\section*{Heavy-hole $g$-factors without the pure-doublet assumption}

The Luttinger Zeeman terms give a heavy-hole doublet the $g$-factors $|g_\perp|=|6\kappa+27q/2|$ out of plane and $|g_\parallel|=3|q|$ in plane, on the assumption that the doublet stays purely heavy-hole when the magnetic field is switched on. We derive these values, drop the assumption, and evaluate the first correction for a model of a hole inversion layer under SiO$_2$ on Si(001). The correction leaves $g_\parallel$ unchanged and shifts $g_\perp$ by an amount that stays finite as the magnetic field goes to zero.

\subsection*{Model and conventions}

The axes $x$, $y$, $z$ lie along [100], [010], [001]. The oxide fills $z<0$ and is treated as an infinite barrier at which the envelope functions vanish. In the unstrained semiconductor, $z>0$, a uniform electric field of magnitude $F$ presses the holes against the oxide.

Energies are counted downward from the valence-band edge at the interface. The Hamiltonian $H$ is thus minus that of a valence electron, and its lowest eigenvalue is the hole ground state. Wave vector and angular momenta remain those of the electron, with $\mathbf k=-i\nabla+e\mathbf A/\hbar$, where $\mathbf A$ is the vector potential and $e>0$. This convention fixes the sign of the correction relative to $\kappa$. We write $C=\hbar^2/2m_0$, with $m_0$ the free-electron mass, so that the Bohr magneton is $\mu_B=eC/\hbar$.

The valence band is described by six states $|m,\uparrow\rangle$ and $|m,\downarrow\rangle$. Here $m=1,0,-1$ is the $z$ component of an orbital angular momentum $\mathbf L$ of magnitude 1, and the spin has Pauli matrices $\boldsymbol\sigma$. Angular momenta are in units of $\hbar$, with Condon--Shortley phases, and $\mathbf J=\mathbf L+\boldsymbol\sigma/2$. With $\{a,b\}=(ab+ba)/2$, the six-band Luttinger--Kohn Hamiltonian is
\begin{equation}\label{eq:H}
\begin{split}
H={}&C\Big[(\gamma_1+4\gamma_2)k^2-6\gamma_2\sum_i L_i^2k_i^2
-12\gamma_3\sum_{i<j}\{L_i,L_j\}\{k_i,k_j\}\Big]\\
&+\frac{\Delta}{3}\,(1-\mathbf L\cdot\boldsymbol\sigma)+eFz+H_Z .
\end{split}
\end{equation}
We take Luttinger parameters with $\gamma_1>2\gamma_2>0$ and $\gamma_3>0$. The spin-orbit term is zero for the $J=3/2$ quartet of heavy and light holes and equals $\Delta>0$ for the $J=1/2$ split-off pair. Within the quartet the Zeeman term is
\begin{equation}\label{eq:HZ}
H_Z=2\kappa\mu_B\,\mathbf J\cdot\mathbf B
+2q\mu_B\,(J_x^3B_x+J_y^3B_y+J_z^3B_z),
\end{equation}
with dimensionless coefficients $\kappa$ and $q$. The Zeeman elements that involve the split-off pair are also linear in $B$, and their values will not be needed.

\subsection*{The pure doublet}

At $B=0$ and $k_x=k_y=0$, $H$ conserves $J_z$. The heavy-hole states $|1,\uparrow\rangle$ and $|-1,\downarrow\rangle$ have $J_z=+3/2$ and $-3/2$. No other basis state shares these values, so the two decouple from the rest. Their envelope obeys
\begin{equation}\label{eq:Hh}
H_h=C\gamma_z k_z^2+eFz,\qquad \gamma_z=\gamma_1-2\gamma_2 .
\end{equation}
The ground state $\phi$ of $H_h$, with energy $E_h$, defines the doublet.

Now project Eq.~\eqref{eq:HZ} onto the doublet, using Pauli matrices $\tau_i$ in the basis $J_z=+3/2,-3/2$. The diagonal operators give $J_z\to\frac32\tau_z$ and $J_z^3\to\frac{27}{8}\tau_z$. The operators $J_x$ and $J_y$ change $J_z$ by one unit and project to zero. Their cubes bridge the doublet in three ladder steps: with $J_\pm=J_x\pm iJ_y$, the element of $J_+^3$ is $\sqrt3\cdot2\cdot\sqrt3=6$, so $J_x^3\to\frac34\tau_x$ and $J_y^3\to-\frac34\tau_y$. The result is
\begin{equation}\label{eq:pure}
H_Z\to\frac{\mu_B}{2}\Big[g_0\,\tau_zB_z+3q\,(\tau_xB_x-\tau_yB_y)\Big],
\qquad g_0=6\kappa+\frac{27}{2}q .
\end{equation}
The projected kinetic terms are the same for both members and add no splitting. The splitting is therefore $|g_0|\mu_BB$ for a field along $z$ and $3|q|\mu_BB$ for a field in the plane.

\subsection*{Where the assumption enters}

The projection discards the matrix elements that lead out of the doublet. In second-order perturbation theory such an element shifts a level by its square divided by an energy gap. An element of order $B$ gives a shift of order $B^2$ and leaves the $g$-factor, the coefficient of $B$, unchanged. The question is whether each discarded element is of order $B$.

For an in-plane field choose $\mathbf A=(B_yz,-B_xz,0)$. The canonical in-plane wave vector is conserved, and we set it to zero. Each term that the field adds to $H$ is then at least of first order in $B$, so $|g_\parallel|=3|q|$ stands.

For a field $B>0$ along $z$, the in-plane components of $\mathbf k$ do not commute: $[k_x,k_y]=-ieB/\hbar$. With $k_\pm=k_x\pm ik_y$ and $k_\parallel^2=k_x^2+k_y^2$,
\begin{equation}\label{eq:ladder}
k_\mp k_\pm=k_\parallel^2\pm\frac{eB}{\hbar},\qquad
k_\parallel^2=(2n+1)\frac{eB}{\hbar},
\end{equation}
where the second relation gives the eigenvalues in the Landau levels $n=0,1,2,\dots$ The in-plane motion cannot be set to zero, and $k_\pm$ is of order $\sqrt B$. The $\gamma_3$ term of Eq.~\eqref{eq:H} has two elements that lead out of the doublet and are linear in $k_\pm$:
\begin{equation}\label{eq:S}
\begin{split}
\langle 1,\uparrow|H|0,\uparrow\rangle&=-3\sqrt2\,C\gamma_3\,k_-k_z,\\
\langle -1,\downarrow|H|0,\downarrow\rangle&=+3\sqrt2\,C\gamma_3\,k_+k_z .
\end{split}
\end{equation}
Their squares are of order $B$, the same order as Eq.~\eqref{eq:pure}. These are the elements that the pure-doublet assumption loses. The other discarded elements, which are Zeeman terms or are quadratic in $k_\pm$, are of order $B$ before squaring.

\subsection*{The first correction}

Equation~\eqref{eq:S} connects $J_z=+3/2$ to $|0,\uparrow\rangle$, which spin-orbit coupling mixes with $|1,\downarrow\rangle$. In this pair of states, at $B=0$ and $k_x=k_y=0$, Eq.~\eqref{eq:H} becomes
\begin{equation}\label{eq:half}
H_{1/2}=
\begin{pmatrix}H_h+6\gamma_2Ck_z^2&0\\0&H_h\end{pmatrix}
+\frac{\Delta}{3}\begin{pmatrix}1&-\sqrt2\\-\sqrt2&2\end{pmatrix}.
\end{equation}
The pair $|0,\downarrow\rangle$, $|-1,\uparrow\rangle$, reached from $J_z=-3/2$, has the same matrix. Its eigenstates are the coupled light-hole and split-off subbands.

Both additions to $H_h$ in Eq.~\eqref{eq:half} are positive semidefinite. The $\gamma_2$ term vanishes when the first component is zero. The spin-orbit term vanishes on the light-hole combination $(\sqrt{2/3},\sqrt{1/3})$. No state meets both conditions, so the lowest eigenvalue of $H_{1/2}$ lies above $E_h$ by a gap $E_{\rm gap}>0$.

Second-order perturbation theory in Eq.~\eqref{eq:S} now adds $-\eta\,C\,k_\mp k_\pm$ to the energy of $J_z=\pm3/2$, where
\begin{equation}\label{eq:eta}
\eta=18\,C\gamma_3^2\,
\big\langle\phi\big|\,k_z\big[(H_{1/2}-E_h)^{-1}\big]_{11}k_z\,\big|\phi\big\rangle .
\end{equation}
The subscript 11 selects the first diagonal element of the $2\times2$ matrix, and the inverse operator contains the sum over all its subbands. Since $E_{\rm gap}>0$, the number $\eta$ is positive.

The two members of the doublet see opposite orderings of $k_+$ and $k_-$. By Eq.~\eqref{eq:ladder}, the $+3/2$ level is lowered by $2(n+1)\eta\mu_BB$ and the $-3/2$ level by $2n\eta\mu_BB$. Adding the Zeeman energy and the diagonal kinetic energy $C(\gamma_1+\gamma_2)k_\parallel^2$ from Eq.~\eqref{eq:H} gives
\begin{equation}\label{eq:levels}
E_{n,\pm}=E_h+(2n+1)(\gamma_1+\gamma_2-\eta)\,\mu_BB\pm\tfrac12\,g_\perp\mu_BB ,
\end{equation}
with the signed $g$-factor
\begin{equation}\label{eq:g}
\boxed{\,g_\perp=6\kappa+\frac{27}{2}q-2\eta\,}.
\end{equation}
Terms of order $B^{3/2}$ contain an odd number of factors $k_\pm$ and therefore change $n$. Between levels whose spacing is proportional to $B$ they cause shifts of order $B^2$, provided that those levels do not coincide. Equation~\eqref{eq:levels} is then complete to first order in $B$.

The Landau spacing in Eq.~\eqref{eq:levels} defines an in-plane mass through $m_0/m_\parallel=\gamma_1+\gamma_2-\eta$. The same mixing thus makes the hole heavier in the plane, and the combination $g_\perp-2m_0/m_\parallel=g_0-2(\gamma_1+\gamma_2)$ is independent of the confinement.

\subsection*{Evaluating the correction in the triangular well}

Introduce the length $\ell$, the energy $\varepsilon$ and two ratios:
\begin{equation}\label{eq:scales}
\ell=\Big(\frac{C\gamma_z}{eF}\Big)^{1/3},\qquad
\varepsilon=eF\ell,\qquad
\delta=\frac{\Delta}{\varepsilon},\qquad
\rho=\frac{\gamma_1+4\gamma_2}{\gamma_z}.
\end{equation}
With $\xi=z/\ell$, and primes for derivatives, $H_h/\varepsilon=-d^2/d\xi^2+\xi$. Its normalised ground state is the Airy function $\phi(\xi)=\mathrm{Ai}(\xi-a)/\mathrm{Ai}'(-a)$, where $-a$ is the first zero of Ai, $a=2.338$, and $E_h=a\varepsilon$.

Applying the inverse operator in Eq.~\eqref{eq:eta} amounts to solving
\begin{equation}\label{eq:uv}
\begin{split}
-\rho\,u''+(\xi-a)\,u+\frac{\delta}{3}\,(u-\sqrt2\,v)&=\phi',\\
-v''+(\xi-a)\,v-\frac{\sqrt2\,\delta}{3}\,(u-\sqrt2\,v)&=0,
\end{split}
\end{equation}
with $u$ and $v$ vanishing at $\xi=0$ and at infinity. Then
\begin{equation}\label{eq:W}
\eta=\frac{18\gamma_3^2}{\gamma_z}\,W,\qquad
W=\int_0^\infty\phi'\,u\,d\xi .
\end{equation}
The electric field enters $\eta$ through the single ratio $\delta$. Differentiating the inverse operator gives
\begin{equation}\label{eq:mono}
\frac{dW}{d\delta}=-\frac13\int_0^\infty(u-\sqrt2\,v)^2\,d\xi\le0 .
\end{equation}
Because $\delta\propto F^{-2/3}$, $\eta$ rises with $F$ and lies between its two limits in $\delta$.

Both limits involve the one-band sum
\begin{equation}\label{eq:w}
w(r)=\sum_{j\ge1}\frac{\big|\int_0^\infty f_j\,\phi'\,d\xi\big|^2}{\lambda_j-a},
\end{equation}
where $f_j$ and $\lambda_j$ are the normalised eigenfunctions and the eigenvalues of $-r\,d^2/d\xi^2+\xi$. For $\delta\to0$ the two equations~\eqref{eq:uv} decouple and $W\to w(\rho)$. For $\delta\to\infty$ the split-off band drops out, leaving the light-hole combination. That combination has weight $2/3$ in the first component and the kinetic coefficient $\rho_l=(2\rho+1)/3=(\gamma_1+2\gamma_2)/\gamma_z$, so $W\to\frac23w(\rho_l)$. Hence
\begin{equation}\label{eq:bounds}
\frac{12\gamma_3^2}{\gamma_z}\,w(\rho_l)\le\eta\le\frac{18\gamma_3^2}{\gamma_z}\,w(\rho).
\end{equation}

The lower bound is positive and does not contain $F$. Raising the gate field therefore cannot restore the pure-doublet value.

The limit $\gamma_2\to0$ of the lower bound has a closed form. At $r=1$ the Thomas--Reiche--Kuhn sum rule gives $1/4$ for the terms $j\ge2$ of Eq.~\eqref{eq:w}. Since $\int\phi\phi'\,d\xi=0$, the term $j=1$ has a numerator of order $(r-1)^2$ over a denominator of order $r-1$, and it vanishes as $r\to1$. The lower bound thus tends to $3\gamma_3^2/\gamma_1$, and for $\gamma_2\to0$ together with $\delta\to\infty$ the shift is $g_\perp-g_0=-6\gamma_3^2/\gamma_1$.

The functions $u$ and $v$ also give the impurity of the state. The squared norm of the first-order admixture to the level $n=0$, $J_z=+3/2$ is
\begin{equation}\label{eq:P}
P=36\,\frac{\gamma_3^2}{\gamma_z^2}\,\frac{eB\ell^2}{\hbar}\int_0^\infty(u^2+v^2)\,d\xi .
\end{equation}
This weight goes to zero with $B$. The energy shift and the Zeeman splitting go to zero at the same rate, so their ratio stays finite.

\subsection*{Size in a model of the silicon inversion layer}

We use the compiled spin-orbit splitting of Si, $\Delta=0.044$~eV (Ioffe Institute NSM archive, listed for 300~K), and take it to be independent of temperature. The other band parameters are assumed round values: $\gamma_1=4.3$, $\gamma_2=0.35$, $\gamma_3=1.4$, $\kappa=-0.4$ and $q=0.01$. The numbers that follow belong to this model. The pure doublet has $g_0=-2.265$ and $|g_\parallel|=0.030$.

We solve Eqs.~\eqref{eq:Hh} and \eqref{eq:uv} in the space spanned by the twelve functions $\xi^je^{-5\xi/2}$, $j=1,\dots,12$. The same basis gives $w(\rho_l)=0.190$ and $w(\rho)=0.171$. By Eq.~\eqref{eq:bounds}, the correction $2\eta$ lies between 2.48 and 3.35. It exceeds $|g_0|$ at any confining field, and it adds to the magnitude of $g_\perp$ because $g_0$ is negative. Equations~\eqref{eq:W} and \eqref{eq:g} give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
$F$ (kV/cm) & $\ell$ (nm) & $\delta$ & $E_{\rm gap}$ (meV) & $2\eta$ & $g_\perp$\\
\hline
10 & 5.16 & 8.53 & 1.36 & 2.67 & $-4.94$\\
30 & 3.58 & 4.10 & 2.78 & 2.79 & $-5.06$\\
100 & 2.39 & 1.84 & 5.88 & 2.96 & $-5.22$\\
300 & 1.66 & 0.884 & 11.0 & 3.10 & $-5.36$\\
\hline
\end{tabular}
\end{center}

Across the table the gap grows by a factor of 8.0, while $\eta$ grows by a factor of 1.16. In each row $|g_\perp|<2m_0/m_\parallel$, so the spin splitting is smaller than the Landau spacing and no two levels of Eq.~\eqref{eq:levels} coincide.

Solving Eq.~\eqref{eq:uv} at each field $F$, with $\Delta$ and the band parameters held at the values above, gives the curve of $g_\perp=g_0-2\eta$ in the figure. As $F$ rises, $g_\perp$ moves between the two limits set by Eq.~\eqref{eq:bounds}, from $-4.75$ for $\delta\to\infty$ toward $-5.62$ for $\delta\to0$. The whole curve lies well below the pure-doublet value $g_0=-2.265$, and a stronger field takes it farther away.

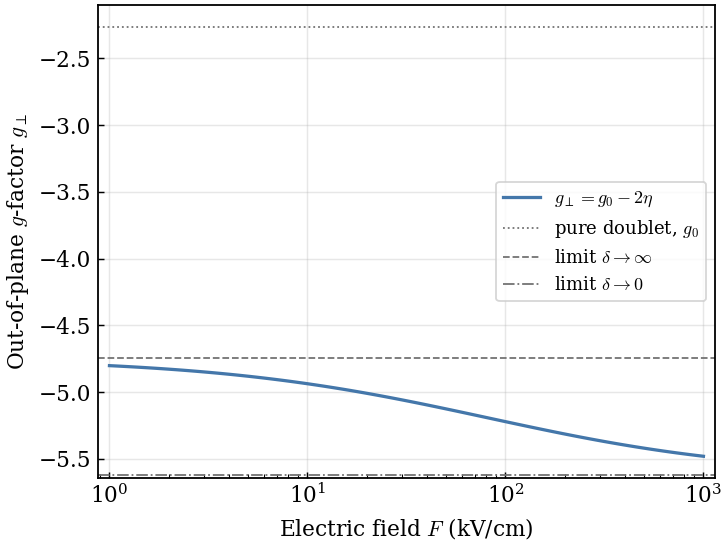

At $F=100$~kV/cm, enlarging the basis to sixteen functions changes $\eta$ by less than one part in a thousand. At this field $|g_\perp|$ is 2.31 times the pure-doublet value. The low-field slope of the splitting, expressed as a frequency, is $|g_\perp|\mu_B/2\pi\hbar=73.1$~GHz/T, against 31.7~GHz/T for the pure doublet. Leaving out the split-off band, which replaces $\eta$ by its lower bound, would lose 16\,\% of the correction.

At the same confinement and $B=0.1$~T, Eq.~\eqref{eq:P} gives an admixed weight of 0.051\,\% to first order in $B$. A weight below one part in a thousand thus accompanies a $g$-factor more than twice the pure-doublet value. The heavy-hole fraction of a state is therefore no measure of the accuracy of $g_0$.

\subsection*{Range of validity}

Equation~\eqref{eq:g} rests on the Hamiltonian~\eqref{eq:H} for an unstrained (001) layer, with an infinite barrier, a uniform electric field, no lateral confinement and no interaction between holes. It gives the term of the splitting that is linear in $B$ at fixed Landau index, for levels that do not coincide. The in-plane result $|g_\parallel|=3|q|$ is the term linear in $B$ at zero canonical in-plane wave vector.